# Speckle floor in dark-field inspection with a broadband lamp

## Problem

A dark-field inspection tool illuminates a patterned silicon wafer with a broadband plasma lamp. Stops block the diffraction orders of the periodic pattern, so a particle-free pixel receives haze: light scattered by random roughness of the surface and the line edges. The task is to find how well a particle stands out from this haze, and whether a longer exposure helps.

**Operating conditions**

| Quantity | Value |
|---|---|
| Irradiance on the wafer, per unit wafer area, $E$ | 100 W/cm² |
| Side of the square pixel footprint on the wafer, $d$ | 200 nm |
| Exposure time, $t$ | 0.1 ms |
| Spectral cells in the lamp band | 6 |
| Detected polarisations | 2 |
| Illumination directions | 2 |
| Required signal-to-noise ratio, $k$ | 5 |

**Assumed parameters of the model**

| Quantity | Assumed value |
|---|---|
| Mean fraction of the footprint's incident power that reaches the pixel as haze, $\beta$ | 100 ppm |
| Mean photon energy of the collected haze, $\varepsilon$ | 4.5 eV |
| Quantum efficiency, equal across the band, $\eta$ | 0.5 |
| Mean particle count divided by mean haze count, $r$ | 0.8 |

**Premises**

1. Each combination of spectral cell, polarisation and direction is one speckle mode. The modes have statistically independent speckle and equal mean haze counts, and their intensities add during the exposure.
2. In each mode the haze field is constant across the pixel. Its complex amplitude is a circular Gaussian random variable over the ensemble of roughness profiles.
3. For a fixed roughness profile the detected count is Poisson distributed. Lamp fluctuations, dark counts and read noise are left out.
4. A particle adds a steady mean count $S=rN$ to the mean haze count $N$, without interference between particle light and haze. The ratio $r$ is the same for all modes.

The signal-to-noise ratio (SNR) is defined as $S$ divided by the standard deviation of the count in particle-free pixels. This standard deviation is taken over many pixels with the same mean haze but different roughness.

**Questions**

(a) Find the mean haze count $N$ and the number of modes $M$.

(b) Derive the variance of the haze count and evaluate its two parts.

(c) Find the SNR, its upper limit for long exposures, and the exposure at which speckle noise equals shot noise.

(d) Can a longer exposure reach the required SNR? If not, how many illumination directions are needed at the original exposure and the same total irradiance?

(e) In (c) and (d) the mean haze is known and subtracted. Now subtract instead the count of one corresponding pixel in a neighbouring die, which has the same mean haze and independent roughness. How many directions are needed now?

## Solution

### (a) Mean count and number of modes

The power that falls on the footprint is $Ed^2$. A fraction $\beta$ of it reaches the pixel, and the exposure collects the energy $\beta E d^2 t$. Division by the mean photon energy gives the number of photons, and the quantum efficiency converts it to counts:

$$N=\frac{\eta\,\beta\,E\,d^2\,t}{\varepsilon}.$$

Step by step, with units:

- Power on the footprint: 100 W/cm² × (200 nm)² = 4.00 × 10⁻⁸ W.
- Haze power at the pixel: 100 ppm of this, or 4.00 × 10⁻¹² W.
- Haze energy in 0.1 ms: 4.00 × 10⁻¹⁶ J.
- Mean photon energy: 4.5 eV = 7.21 × 10⁻¹⁹ J.
- Mean haze count: $N$ = 0.5 × (4.00 × 10⁻¹⁶ J) / (7.21 × 10⁻¹⁹ J) = 277.

The number of modes is the product of the three independent choices:

$M$ = 6 × 2 × 2 = 24.

### (b) Variance of the haze count

**One mode.** Let $a$ be the complex haze amplitude of one mode, scaled so that $w=|a|^2$ is the mean count which this mode gives for a fixed roughness profile. The ensemble mean of $w$ is $\mu=N/M$. A circular Gaussian amplitude has the density $e^{-|a|^2/\mu}/(\pi\mu)$ in the complex plane. Integration over the region outside a circle of radius $\sqrt{w}$ gives

$$P(|a|^2>w)=\int_{\sqrt{w}}^{\infty}\frac{2\rho}{\mu}\,e^{-\rho^2/\mu}\,d\rho=e^{-w/\mu}.$$

The strength $w$ therefore has the exponential density $e^{-w/\mu}/\mu$. Its first two moments are

$$\langle w\rangle=\mu,\qquad \langle w^2\rangle=2\mu^2,$$

and its variance is $2\mu^2-\mu^2=\mu^2$. The standard deviation of a single speckle mode equals its mean.

**All modes.** The pixel's mean count for a fixed roughness profile is $W=w_1+\dots+w_M$. Means add, and variances of independent terms add:

$$\langle W\rangle=M\mu=N,\qquad \operatorname{Var}W=M\mu^2=\frac{N^2}{M}.$$

**Counting.** For fixed $W$ the detected count $n$ is Poisson distributed, so its mean and its variance are both $W$. The law of total variance combines the spread at fixed roughness with the spread of $W$ between pixels:

$$\operatorname{Var}n=\langle \operatorname{Var}(n|W)\rangle+\operatorname{Var}\langle n|W\rangle=\langle W\rangle+\operatorname{Var}W.$$

The result is

$$\boxed{\operatorname{Var}n=N+\frac{N^2}{M}}$$

The first term is shot noise and the second is speckle noise. All terms are pure numbers, because $n$, $N$ and $M$ are counts.

For the given pixel:

- Shot-noise standard deviation: $\sqrt{N}$ = 16.7 counts.
- Speckle standard deviation: $N/\sqrt{M}$ = 56.6 counts.
- Total standard deviation, from the sum of the variances: 59.0 counts.

The speckle part is the larger one. In general $N^2/M>N$ holds exactly when $N>M$, and here 277 exceeds 24.

### (c) SNR, upper limit and crossover

With $S=rN$ the definition of the SNR gives

$$\mathrm{SNR}=\frac{rN}{\sqrt{N+N^2/M}}=r\sqrt{\frac{MN}{M+N}}.$$

The inverse square shows the roles of $N$ and $M$ more plainly:

$$\frac{1}{\mathrm{SNR}^2}=\frac{1}{r^2}\left(\frac{1}{N}+\frac{1}{M}\right).$$

Both terms in the bracket are positive. Dropping $1/N$ gives the speckle limit, and dropping $1/M$ gives the shot-noise limit:

$$\mathrm{SNR}<r\sqrt{M},\qquad \mathrm{SNR}<r\sqrt{N}.$$

The particle signal is S = 0.8 × 277 = 222 counts. The numerical results are:

- SNR = (222 counts) / (59.0 counts) = 3.76.
- Speckle limit: $r\sqrt{M}$ = 3.92.
- Shot-noise limit at this exposure: $r\sqrt{N}$ = 13.3.

A calculation with shot noise alone would thus overstate the SNR by a factor of 3.54.

The speckle limit also holds if the particle's own shot noise is included. This adds $S$ to the variance, which lowers the SNR further.

The two noise parts are equal at $N=M$. Since $N$ is proportional to $t$, the crossover exposure is

$$t_c=t\,\frac{M}{N},$$

which gives $t_c$ = 0.1 ms × 24 / 277 = 0.00865 ms. At this exposure the SNR is $r\sqrt{M/2}$, a fraction $1/\sqrt2$ of the speckle limit.

### (d) Longer exposure or more modes

A longer exposure raises $N$ and $S$ by the same factor and leaves $r$ and $M$ unchanged. The table follows from the formulas above.

| Exposure (ms) | $N$ (counts) | Shot noise (counts) | Speckle noise (counts) | SNR | SNR / speckle limit |
|---|---|---|---|---|---|
| 0.01 | 27.7 | 5.27 | 5.66 | 2.87 | 0.732 |
| 0.1 | 277 | 16.7 | 56.6 | 3.76 | 0.959 |
| 1 | 2770 | 52.7 | 566 | 3.90 | 0.996 |

The required SNR of 5 lies above the speckle limit of 3.92. No exposure time reaches it with 24 modes. The reason is that the speckle part of the count is fixed by the roughness under the pixel: it grows in proportion to the exposure, as the particle signal does.

More modes are therefore needed. The condition $\mathrm{SNR}\ge k$, squared and multiplied by $M+N$, reads

$$r^2MN\ge k^2(M+N).$$

Collecting the terms in $M$ gives $M(r^2N-k^2)\ge k^2N$. This can be met if $r^2N>k^2$, that is, if the shot-noise limit exceeds the requirement. Then

$$M\ge\frac{k^2N}{r^2N-k^2}.$$

Here $r^2N$ = 178 and $k^2$ = 25, so the condition can be met, and $M$ must be at least 45.5.

Each illumination direction supplies 6 × 2 = 12 modes. The smallest sufficient whole number of directions is 4, which gives 48 modes. The total irradiance is shared among the directions, so $N$ stays at 277. The new SNR is 5.12, which meets the requirement without a longer exposure.

The plot below shows the SNR against exposure time for 2 and 4 illumination directions, with the total irradiance fixed at 100 W/cm² and all other parameters unchanged. With 2 directions the curve levels off at the speckle limit, below the required SNR of 5. With 4 directions it crosses the required value slightly before the original exposure of 0.1 ms.

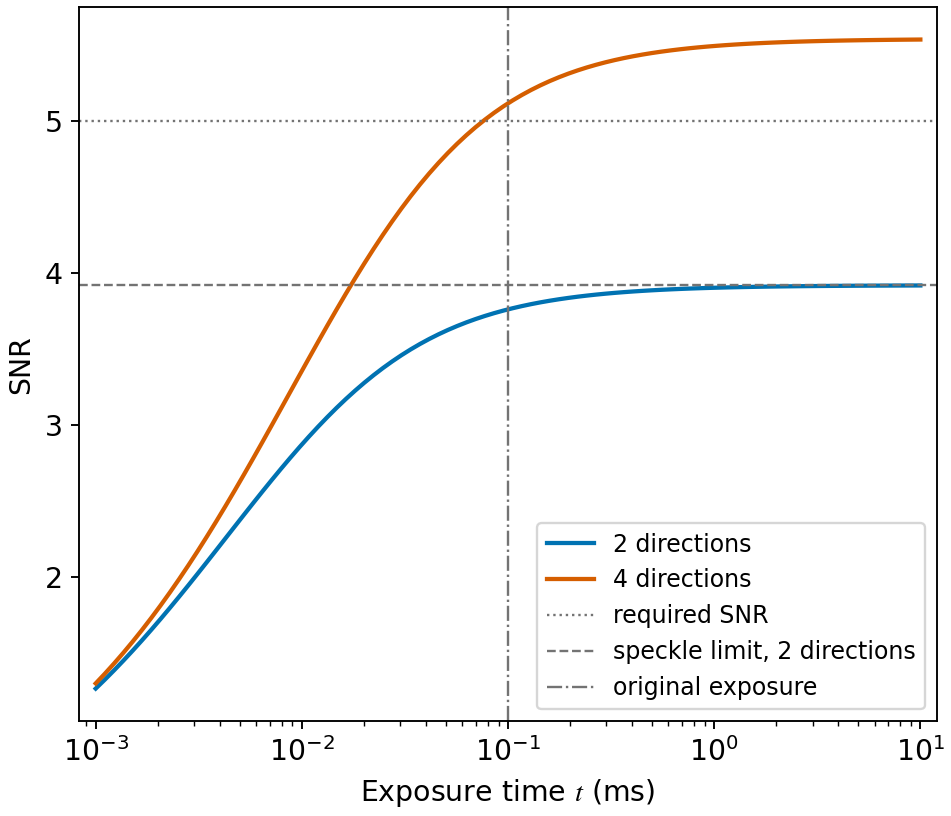

### (e) Subtraction of a reference pixel

Let $n_1$ be the count in the inspected pixel and $n_2$ the count in the reference pixel. Without a particle both have mean $N$, so the difference $n_1-n_2$ has mean zero. Their roughness and their counting noise are independent, so the variances add:

$$\operatorname{Var}(n_1-n_2)=2\left(N+\frac{N^2}{M}\right).$$

A particle in the inspected pixel still shifts the mean difference by $S$. The SNR therefore falls by a factor $\sqrt2$:

$$\mathrm{SNR}_{\mathrm{diff}}=r\sqrt{\frac{MN}{2(M+N)}}<r\sqrt{\frac{M}{2}}.$$

With the 48 modes found in (d), the SNR of the difference is 3.62, below the required 5. The necessary number of modes follows from the condition in (d) with $k^2$ replaced by $2k^2$:

$$M\ge\frac{2k^2N}{r^2N-2k^2},\qquad r^2N>2k^2.$$

This gives $M$ of at least 109. At 12 modes per direction, 10 directions are needed. They supply 120 modes and an SNR of 5.18.

## Results

| Case | Modes | SNR |
|---|---|---|
| Original illumination, known mean haze | 24 | 3.76 |
| Same illumination, unlimited exposure | 24 | approaches 3.92 |
| 4 directions, known mean haze | 48 | 5.12 |
| 4 directions, one reference pixel | 48 | 3.62 |
| 10 directions, one reference pixel | 120 | 5.18 |

These values belong to the model pixel with its assumed parameters. For another pixel that satisfies the four premises, compare $N$ with $M$ first. If $N>M$, speckle is the larger noise source, and even an unlimited exposure raises the SNR by a factor $\sqrt{1+M/N}$, which is then less than $\sqrt2$.